# Appendix A. Thermal Casimir pressure and temperature inversion

## A.1 Premises and notation

Units with $\hbar=c=k_B=1$ are used up to and including Section A.7. The derivation rests on five premises.

1. The electromagnetic field is free apart from its boundary conditions. It is in thermal equilibrium at temperature $T>0$, with zero photon chemical potential.
2. The mirrors are plane, parallel, at rest and ideal: the tangential electric field and the normal magnetic field vanish on them at every frequency. Section A.7 replaces this premise by a permittivity.
3. The lateral size of the mirrors is taken to infinity first, and energies are counted per unit area.
4. Two fixed mirrors stand at $z=0$ and $z=L$, and a movable mirror of zero thickness stands at $z=a$. Both compartments have the same temperature. The pressure $P$ is the force per unit area on the movable mirror along $+z$ in the limit $L\to\infty$, so that $P<0$ means attraction to the mirror at $z=0$.
5. The zero-point energy of a mode of frequency $\omega$ is weighted by $e^{-\delta\omega}$, with the same $\delta$ in both compartments, and $\delta\to0$ is taken before $L\to\infty$.

The reduced temperature is

$$t=2aT. \tag{A1}$$

A prime on a sum over an index $0,1,2,\dots$ gives the term with index zero the weight $1/2$. Two auxiliary functions are

$$h(x)=(1+|x|)\,e^{-|x|},\qquad b(x)=(2+2x+x^2)\,e^{-x}.$$

For $\mu>0$ and $w\ge0$, integration by parts gives

$$\int_w^\infty \omega\,e^{-\mu\omega}\,d\omega=\frac{h(\mu w)}{\mu^2},\qquad \int_w^\infty \omega^2e^{-\mu\omega}\,d\omega=\frac{b(\mu w)}{\mu^3}. \tag{A2}$$

For $x\ge0$, differentiation gives

$$h'(x)=-x\,e^{-x},\qquad b'(x)=-x^2e^{-x},\qquad 2h(x)-x\,h'(x)=b(x). \tag{A3}$$

## A.2 Free energy of one compartment

Consider the compartment $0<z<a$, and label its modes by the wave vector $\mathbf k$ along the mirrors. In a transverse electric (TE) mode the electric field is parallel to the mirrors and must vanish on both. It is therefore proportional to $\sin(\pi jz/a)$ with $j\ge1$. In a transverse magnetic (TM) mode the magnetic field is parallel to the mirrors, and the tangential electric field is proportional to its $z$ derivative. The magnetic field is therefore proportional to $\cos(\pi jz/a)$ with $j\ge0$. In both cases

$$\omega=\sqrt{k^2+(\pi j/a)^2}.$$

For each $\mathbf k$ there are two modes with each $j\ge1$ and one with $j=0$. Since $k\,dk=\omega\,d\omega$ at fixed $j$, the sum of a function $\varphi(\omega)$ over the modes, per unit area, is

$$2\sum_{j\ge0}{}'\int\frac{d^2k}{(2\pi)^2}\,\varphi(\omega)=\frac1\pi\sum_{j\ge0}{}'\int_{\pi j/a}^\infty\omega\,\varphi(\omega)\,d\omega. \tag{A4}$$

Each mode is a harmonic oscillator with partition function $e^{-\omega/2T}/(1-e^{-\omega/T})$. Its free energy is $\omega/2+T\ln(1-e^{-\omega/T})$, a zero-point part plus a thermal part.

**Zero-point part.** Put $\varphi=\tfrac12\omega e^{-\delta\omega}$ in (A4). The factor $\omega^2$ is generated by two derivatives with respect to $\delta$, and the remaining sum over $j$ is geometric:

$$E_\delta=\frac1{2\pi}\frac{\partial^2}{\partial\delta^2}\left[\frac1\delta\sum_{j\ge0}{}'e^{-\pi j\delta/a}\right]=\frac1{2\pi}\frac{\partial^2}{\partial\delta^2}\left[\frac1{2\delta}\coth\frac{\pi\delta}{2a}\right].$$

The expansion $\tfrac12\coth(x/2)=1/x+x/12-x^3/720+O(x^5)$ turns the bracket into

$$\frac{a}{\pi\delta^2}+\frac{\pi}{12a}-\frac{\pi^3\delta^2}{720a^3}+O(\delta^4).$$

The derivatives remove the second term, which leaves

$$E_\delta=\frac{3a}{\pi^2\delta^4}-\frac{\pi^2}{720a^3}+O(\delta^2). \tag{A5}$$

The divergent term is proportional to the width of the compartment. The two compartments together contribute $3L/(\pi^2\delta^4)$, which does not depend on $a$ and exerts no force on the movable mirror. This term is dropped, and the limit $\delta\to0$ is then finite.

**Thermal part.** This part converges without a cutoff. Adding it to the finite part of (A5) defines the free energy of the compartment,

$$G(a,T)=-\frac{\pi^2}{720a^3}+\frac T\pi\sum_{j\ge0}{}'\int_{\pi j/a}^\infty\omega\ln\left(1-e^{-\omega/T}\right)d\omega. \tag{A6}$$

Insert $\ln(1-e^{-\omega/T})=-\sum_{l\ge1}e^{-l\omega/T}/l$. All terms have the same sign, so sums and integral may be interchanged. The first integral of (A2), with $\mu=l/T$ and $\mu w=2\pi lj/t$, gives

$$G=-\frac{\pi^2}{720a^3}-\frac{T^3}{\pi}\sum_{l\ge1}\frac1{l^3}\sum_{j\ge0}{}'h\!\left(\frac{2\pi lj}{t}\right).$$

With $T^3=t^3/(8a^3)$ the free energy takes the scaling form

$$G(a,T)=-\frac{g(t)}{a^3}. \tag{A7}$$

Separating the term $j=0$, for which $h(0)=1$ and the sum over $l$ is the Riemann value $\zeta(3)$, yields the *mode series*

$$g(t)=\frac{\pi^2}{720}+\frac{\zeta(3)\,t^3}{16\pi}+\frac{t^3}{8\pi}\sum_{l,j\ge1}\frac1{l^3}\,h\!\left(\frac{2\pi lj}{t}\right). \tag{A8}$$

## A.3 Temperature inversion

Because $h$ is even, the last two terms of (A8) combine into a sum over all integers $j$:

$$g(t)=\frac{\pi^2}{720}+\frac{t^3}{16\pi}\sum_{l\ge1}\frac1{l^3}\sum_{j\in\mathbb Z}h\!\left(\frac{2\pi lj}{t}\right). \tag{A9}$$

The Fourier transform of $h$ is

$$\hat h(\kappa)=\int_{-\infty}^\infty h(x)\,e^{-i\kappa x}dx=2\,\mathrm{Re}\left[\frac1{1+i\kappa}+\frac1{(1+i\kappa)^2}\right]=\frac4{(1+\kappa^2)^2}.$$

Both $h$ and $\hat h$ are continuous and decay faster than an inverse square. Poisson's summation formula therefore applies in the form $\sum_jh(\lambda j)=\lambda^{-1}\sum_m\hat h(2\pi m/\lambda)$, with both sums over all integers and $\lambda>0$. For $\lambda=2\pi l/t$ it reads

$$\sum_{j\in\mathbb Z}h\!\left(\frac{2\pi lj}{t}\right)=\frac{2t\,l^3}{\pi}\sum_{m\in\mathbb Z}\frac1{(l^2+m^2t^2)^2}.$$

The factor $l^3$ cancels the $1/l^3$ in (A9), so that

$$g(t)=\frac{\pi^2}{720}+\frac{t^4}{16\pi^2}\sum_{l\ne0}\sum_{m\in\mathbb Z}\frac1{(l^2+m^2t^2)^2},$$

where the sum over $l\ge1$ has been written as half the sum over $l\neq0$. The missing row $l=0$, $m\ne0$ of this lattice sum would contribute $2\zeta(4)/(16\pi^2)$. Since $\zeta(4)=\pi^4/90$, this equals $\pi^2/720$. The zero-point term thus completes the lattice:

$$g(t)=\frac{t^4}{16\pi^2}\,Z(t),\qquad Z(t)=\sum_{(l,m)\ne(0,0)}\frac1{(l^2+m^2t^2)^2}. \tag{A10}$$

The terms of this two-dimensional sum fall as the fourth power of the distance from the origin, so it converges absolutely and may be reordered. Taking a factor $t^4$ out of every term of $Z(1/t)$ and exchanging the names $l$ and $m$ gives $Z(1/t)=t^4Z(t)$. Hence $g(1/t)=Z(t)/(16\pi^2)$, and

$$\boxed{\,g(t)=t^4\,g(1/t)\,} \tag{A11}$$

This is the temperature inversion symmetry. By (A1), the map $t\to1/t$ is the map $aT\to1/(4aT)$, with fixed point $aT=1/2$. In terms of $a$ and $T$, equations (A7) and (A10) read

$$\frac Ga=-\frac1{\pi^2}\sum_{(l,m)\ne(0,0)}\frac1{\left[(2ma)^2+(l/T)^2\right]^2},$$

so the free energy per unit volume is unchanged when the two lengths $2a$ and $1/T$ are exchanged.

Evaluate the right side of (A11) with the mode series (A8), and rename $j$ as $n$. The result is the *inverted series*

$$g(t)=\frac{\pi^2t^4}{720}+\frac{\zeta(3)\,t}{16\pi}+\frac{t}{8\pi}\sum_{l,n\ge1}\frac1{l^3}\,h(2\pi ln\,t). \tag{A12}$$

Both (A8) and (A12) hold for every $t>0$. Their terms decay exponentially in the product of the two indices. The series and their derivatives therefore converge uniformly on closed bounded intervals of positive $t$, and they may be differentiated term by term.

## A.4 The pressure

The force per unit area at constant temperature is minus the derivative of the total free energy:

$$P=-\lim_{L\to\infty}\frac{\partial}{\partial a}\Big[G(a,T)+G(L-a,T)\Big].$$

For the outer compartment, of width $d=L-a$, equations (A7) and (A12) give

$$G(d,T)=-\frac{\pi^2T^4}{45}\,d-\frac{\zeta(3)\,T}{8\pi d^2}-\frac{T}{4\pi d^2}\sum_{l,n\ge1}\frac{h(4\pi ln\,dT)}{l^3}.$$

As $d\to\infty$ the derivatives of the last two terms with respect to $d$ vanish, and $\partial G/\partial d\to-\pi^2T^4/45$. Since $\partial d/\partial a=-1$,

$$P=-\frac{\partial G(a,T)}{\partial a}-\frac{\pi^2T^4}{45}. \tag{A13}$$

The first term is the pressure of the field in the gap, and the second is the black-body pressure acting from outside. At fixed $T$ one has $a\,\partial/\partial a=t\,d/dt$, and $\pi^2T^4/45=\pi^2t^4/(720a^4)$. Therefore

$$P=-\frac{p(t)}{a^4},\qquad p(t)=3g(t)-t\,g'(t)+\frac{\pi^2t^4}{720}. \tag{A14}$$

The operator $3-t\,d/dt$ that acts on $g$ multiplies a power $t^\nu$ by $3-\nu$.

## A.5 The two limits

**Low temperature.** Insert the mode series (A8) in (A14). The constant gives $\pi^2/240$, and the term in $t^3$ gives zero. For the terms of the double sum, (A3) gives, with any constant $\lambda>0$,

$$\left(3-t\frac d{dt}\right)\left[t^3h(\lambda/t)\right]=-\lambda^2\,t\,e^{-\lambda/t}.$$

With $\lambda=2\pi lj$ the double sum contributes

$$-\frac{\pi t}2\sum_{l,j\ge1}\frac{j^2}{l}\,e^{-2\pi lj/t}=\frac{\pi t}2\sum_{j\ge1}j^2\ln\left(1-e^{-2\pi j/t}\right)$$

to $p$. Factor out $\pi^2/240$ and use $t^4/3=\tfrac{16}3(aT)^4$:

$$\boxed{\,P=P_0\left[1+\frac{16}3(aT)^4-S(t)\right],\qquad P_0=-\frac{\pi^2}{240a^4}\,} \tag{A15}$$

$$S(t)=-\frac{120\,t}{\pi}\sum_{j\ge1}j^2\ln\left(1-e^{-2\pi j/t}\right).$$

To bound the remainder, put $y=e^{-2\pi/t}$. The inequality $-\ln(1-y^j)\le y^j/(1-y)$ and the sum $\sum_{j\ge1}j^2y^j=y(1+y)/(1-y)^3$ give

$$0<S(t)\le\frac{120\,t}{\pi}\,\frac{y(1+y)}{(1-y)^4}. \tag{A16}$$

Thus $S$ vanishes faster than any power of $t$ as $t\to0$. For $aT\ll1$ the pressure is $P_0[1+\tfrac{16}3(aT)^4]$ up to this remainder. The term in $T^4$ is the outer black-body pressure of (A13), since the thermal part of the pressure in the gap is contained in $S$.

**High temperature.** Now insert the inverted series (A12) in (A14). Its first term gives $-\pi^2t^4/720$, which cancels the outer black-body pressure. Its second term gives $\zeta(3)t/(8\pi)$. For the double sum, the last relation of (A3) gives

$$\left(3-t\frac d{dt}\right)\left[t\,h(\lambda t)\right]=t\,b(\lambda t).$$

With $\lambda=2\pi ln$ and $t/a^4=2T/a^3$, the pressure becomes

$$\boxed{\,P=P_{\rm cl}\left[1+R(t)\right],\qquad P_{\rm cl}=-\frac{\zeta(3)\,T}{4\pi a^3}\,} \tag{A17}$$

$$R(t)=\frac1{\zeta(3)}\sum_{l,n\ge1}\frac{b(2\pi ln\,t)}{l^3}.$$

To bound this remainder, put $x=2\pi t$ and $\eta=e^{-x}$. By (A3) the function $b$ decreases, so $b(l\,n\,x)\le b(nx)$. Comparing the polynomial factors gives $b(nx)\le n^2\eta^{n-1}b(x)$. The sum over $l$ then cancels $\zeta(3)$, and the sum over $n$ is the one used for (A16):

$$0<R(t)\le b(2\pi t)\,\frac{1+\eta}{(1-\eta)^3}. \tag{A18}$$

Thus $R$ vanishes exponentially as $t\to\infty$, and $P\to P_{\rm cl}$ for $aT\gg1$. With their remainders, (A15) and (A17) are the same function for every $t>0$ under premises 1–5.

Dropping the remainders $S$ and $R$ from (A15) and (A17) leaves the two limiting forms $P/P_0=1+t^4/3$ and $P_{\rm cl}/P_0=30\,\zeta(3)\,t/\pi^3$, which the figure compares with the full pressure between ideal mirrors at fixed $a$. Because both remainders are positive, the full curve lies between the two forms, and it passes from one to the other near the fixed point $t=1$ of the inversion. At that point the low-temperature form is too large by 5.7% and the high-temperature form is too small by 7.8%.

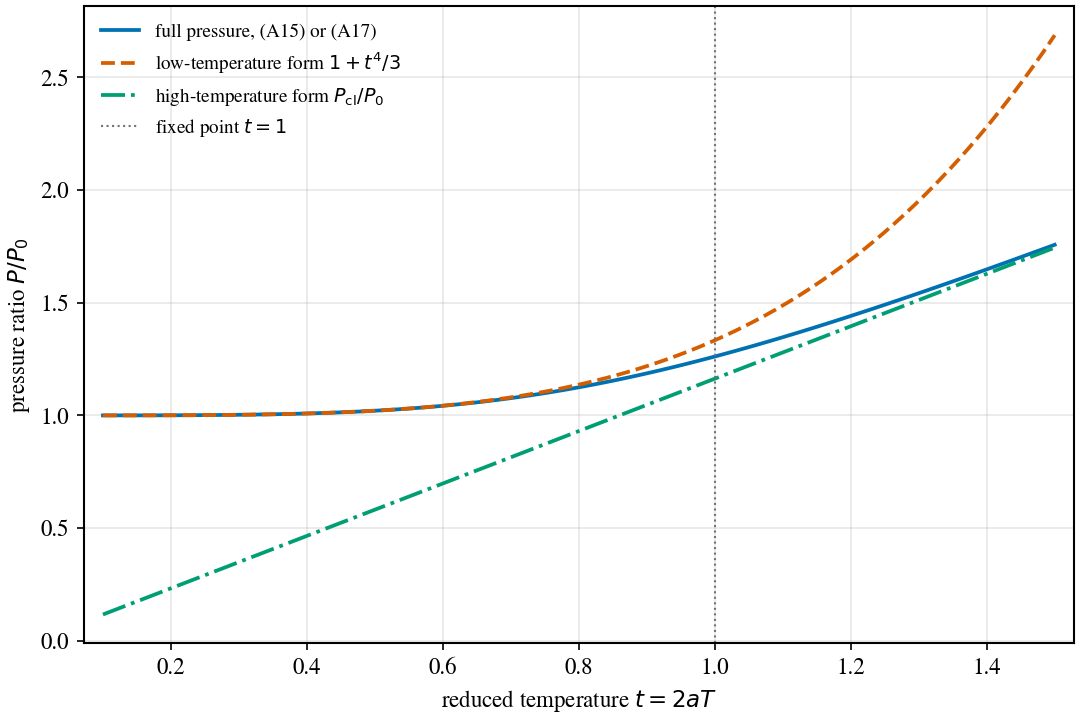

## A.6 How the inversion links the limits

The symmetry (A11) sends a term $t^\nu$ of $g$ to $t^{4-\nu}$. It pairs the power terms of the two series as follows, each listed with its contribution to the pressure $-\partial G/\partial a$ in the gap.

| Term of (A8) | Pressure | Image in (A12) | Pressure |
|---|---|---|---|
| $\pi^2/720$ | $P_0$ | $\pi^2t^4/720$ | $\pi^2T^4/45$ |
| $\zeta(3)t^3/(16\pi)$ | $0$ | $\zeta(3)t/(16\pi)$ | $P_{\rm cl}$ |

The zero-point Casimir energy is the image of the black-body free energy. The high-temperature attraction is the image of the term $-\zeta(3)T^3/(2\pi)$ in $G$. That term comes from the modes $j=0$, does not depend on $a$, and exerts no force.

The symmetry belongs to the free energy $G$, which includes the black-body term of the gap. The function $p$ does not satisfy (A11): at large $t$ it grows as $t$, whereas $t^4p(1/t)$ grows as $t^4$. Its transformation law follows by differentiating (A11), which gives $t^3g'(1/t)=4g(t)-t\,g'(t)$. Substituting this in (A14) at the argument $1/t$ yields $t^4p(1/t)=t\,g'(t)-g(t)+\pi^2/720$. Adding $p(t)$ eliminates the derivative:

$$p(t)+t^4p(1/t)=2g(t)+\frac{\pi^2}{720}\left(1+t^4\right). \tag{A19}$$

At the fixed point this reduces to $p(1)=g(1)+\pi^2/720$. Jacobi's two-square theorem states that a positive integer is represented as $l^2+m^2$ in a number of ways equal to four times the excess of its divisors of the form $4i+1$ over those of the form $4i+3$. It implies $Z(1)=4\zeta(2)\,C$, where $C=\sum_{i\ge0}(-1)^i/(2i+1)^2$ is Catalan's constant. With $\zeta(2)=\pi^2/6$, equation (A10) gives $g(1)=C/24$, and so

$$\left.\frac{P}{P_0}\right|_{aT=1/2}=\frac13+\frac{10\,C}{\pi^2}. \tag{A20}$$

This ratio equals 1.261.

## A.7 The zero Matsubara mode and the Drude metal

Introduce the Matsubara frequencies $\xi_n=2\pi nT$. Expand $1/(e^{2aq}-1)=\sum_{l\ge1}e^{-2alq}$ and use the second integral of (A2), with $2al\xi_n=2\pi l\,n\,t$:

$$\int_{\xi_n}^\infty\frac{q^2\,dq}{e^{2aq}-1}=\frac1{8a^3}\sum_{l\ge1}\frac{b(2\pi ln\,t)}{l^3}.$$

Because $b(0)=2$, the integral for $n=0$ is $\zeta(3)/(4a^3)$. Equation (A17) is therefore the same as

$$P=-\frac{2T}\pi\sum_{n\ge0}{}'\int_{\xi_n}^\infty\frac{q^2\,dq}{e^{2aq}-1}. \tag{A21}$$

The index $n$ of the inverted series thus counts Matsubara frequencies. The term $n=0$ is $P_{\rm cl}$, and the terms $n\ge1$ add up to $P_{\rm cl}R(t)$.

Now replace the ideal mirrors by two identical, homogeneous, nonmagnetic half-spaces with a local isotropic permittivity $\varepsilon$. They are separated by a vacuum gap $a$ and are in equilibrium with the field at temperature $T$. Under these conditions the net pressure is given by the Lifshitz formula,

$$P_{\rm L}=-\frac T\pi\sum_{n\ge0}{}'\int_{\xi_n}^\infty q^2\,dq\sum_{\sigma={\rm TE,TM}}\frac{r_\sigma^2}{e^{2aq}-r_\sigma^2}, \tag{A22}$$

with $q^2=k^2+\xi_n^2$. The Fresnel coefficients at imaginary frequency $i\xi$ are

$$r_{\rm TE}=\frac{q-s}{q+s},\qquad r_{\rm TM}=\frac{\varepsilon q-s}{\varepsilon q+s},\qquad s=\sqrt{q^2+(\varepsilon-1)\,\xi^2}, \tag{A23}$$

where $\varepsilon=\varepsilon(i\xi)$. They are evaluated at $\xi=\xi_n$, and for $n=0$ as the limit $\xi\to0$ at fixed $q$. For $r_\sigma^2=1$, equation (A22) reduces to (A21), and each polarisation supplies half of every term. In particular, each of the two zero modes supplies $P_{\rm cl}/2$.

The Drude metal is defined by

$$\varepsilon(i\xi)=1+\frac{\omega_p^2}{\xi(\xi+\gamma)}, \tag{A24}$$

with a finite plasma frequency $\omega_p$ and a relaxation rate $\gamma>0$. As $\xi\to0$ the permittivity diverges, while

$$(\varepsilon-1)\,\xi^2=\frac{\omega_p^2\,\xi}{\xi+\gamma}\to0.$$

Hence $s\to q$, and (A23) gives $r_{\rm TE}\to0$ and $r_{\rm TM}\to1$. The TE zero mode drops out of (A22), and the TM zero mode keeps its ideal value. With $u=2aq$, the pressure between Drude plates is

$$P_{\rm D}=\frac{P_{\rm cl}}2\left(1+R_{\rm D}\right),\qquad R_{\rm D}=\frac1{\zeta(3)}\sum_{n\ge1}\int_{2\pi nt}^\infty u^2\,du\sum_\sigma\frac{r_\sigma^2}{e^u-r_\sigma^2}. \tag{A25}$$

For $n\ge1$ the quantities $q$, $s$ and $\varepsilon$ are positive, so $0\le r_\sigma^2<1$. The integrand increases with $r_\sigma^2$, and each term therefore lies between zero and its ideal-mirror value. This gives

$$0\le R_{\rm D}\le2R(t). \tag{A26}$$

Dividing (A25) by (A17) gives $P_{\rm D}/P=(1+R_{\rm D})/[2(1+R)]$. The two ends of (A26) then yield

$$\boxed{\,\left|\frac{P_{\rm D}}{P}-\frac12\right|\le\frac{R(t)}2,\qquad P_{\rm D}\to-\frac{\zeta(3)\,T}{8\pi a^3}\quad(aT\gg1)\,} \tag{A27}$$

The high-temperature limit is halved. The bound contains neither $\omega_p$ nor $\gamma$, so it also holds when they depend on temperature.

The ideal mirror is not recovered by letting $\omega_p\to\infty$ at fixed $\gamma$ and $T$. In that limit $r_\sigma^2\to1$ for every $n\ge1$, and dominated convergence gives $R_{\rm D}\to2R$. The TE zero mode, however, is absent at every finite $\omega_p$, so

$$P_{\rm D}\to P+\frac{\zeta(3)\,T}{8\pi a^3}.$$

The added pressure derives from the free energy $\zeta(3)T/(16\pi a^2)$, chosen to vanish at infinite separation. It changes $g$ into $g-\zeta(3)t/(32\pi)$. Inversion sends the subtracted term to $\zeta(3)t^3/(32\pi)$, which is a different function of $t$. Removing the TE zero mode therefore breaks the symmetry (A11).

## A.8 Numerical illustration

Consider two tungsten plates at a separation $a=$ 3 μm and a temperature $T=$ 1500 K. They are represented by two models. The first is a pair of ideal mirrors. The second is a pair of Drude half-spaces with the assumed parameters $\hbar\omega_p=$ 6 eV and $\hbar\gamma=$ 0.3 eV. The results below are those of these models.

In ordinary units,

$$t=\frac{2ak_BT}{\hbar c},\qquad P_0=-\frac{\pi^2\hbar c}{240a^4},\qquad P_{\rm cl}=-\frac{\zeta(3)\,k_BT}{4\pi a^3}.$$

The fixed point of the inversion lies at $T_0=\hbar c/(2ak_B)=$ 382 K. The plates are at $t=T/T_0=$ 3.930, and the inverted temperature is $T_0^2/T=$ 97.1 K. Summing the mode series (A8) at the two temperatures gives $g(t)=$ 3.3650 and $g(1/t)=$ 0.014102. Their ratio, 238.6, equals $t^4$, as (A11) requires.

At the inverted temperature, the quartic term of (A15) raises the ideal-mirror attraction by the fraction 0.00140, and (A16) bounds the remainder by 1.83 × 10⁻¹⁰. At the actual temperature the remainder of (A15) is comparable to the quartic term: $1+t^4/3=$ 80.54 and $S=$ 75.97, which leaves $P/P_0=$ 4.57. The inverted form (A17) gives the same pressure with the remainder $R=$ 1.04 × 10⁻⁸, below the bound 1.25 × 10⁻⁸ of (A18).

For the Drude plates, the term $n=1$ of (A25) contributes 1.10 × 10⁻⁸ to $R_{\rm D}$. The terms $n\ge2$ are bounded by their ideal-mirror values, which sum to 1.50 × 10⁻¹⁸. The resulting pressures are:

| Case | Equation | Pressure (Pa) |
|---|---|---|
| Ideal mirrors, zero temperature | $P_0$ in (A15) | −1.61 × 10⁻⁵ |
| Ideal mirrors, 1500 K | (A17) | −7.34 × 10⁻⁵ |
| Drude plates, 1500 K | (A25) | −3.67 × 10⁻⁵ |

The attraction between the Drude plates is 2.29 times the zero-temperature attraction between ideal mirrors. By (A27), its ratio to the ideal-mirror attraction at the same temperature differs from $1/2$ by at most 5.2 × 10⁻⁹, for every finite $\omega_p$ and every $\gamma>0$.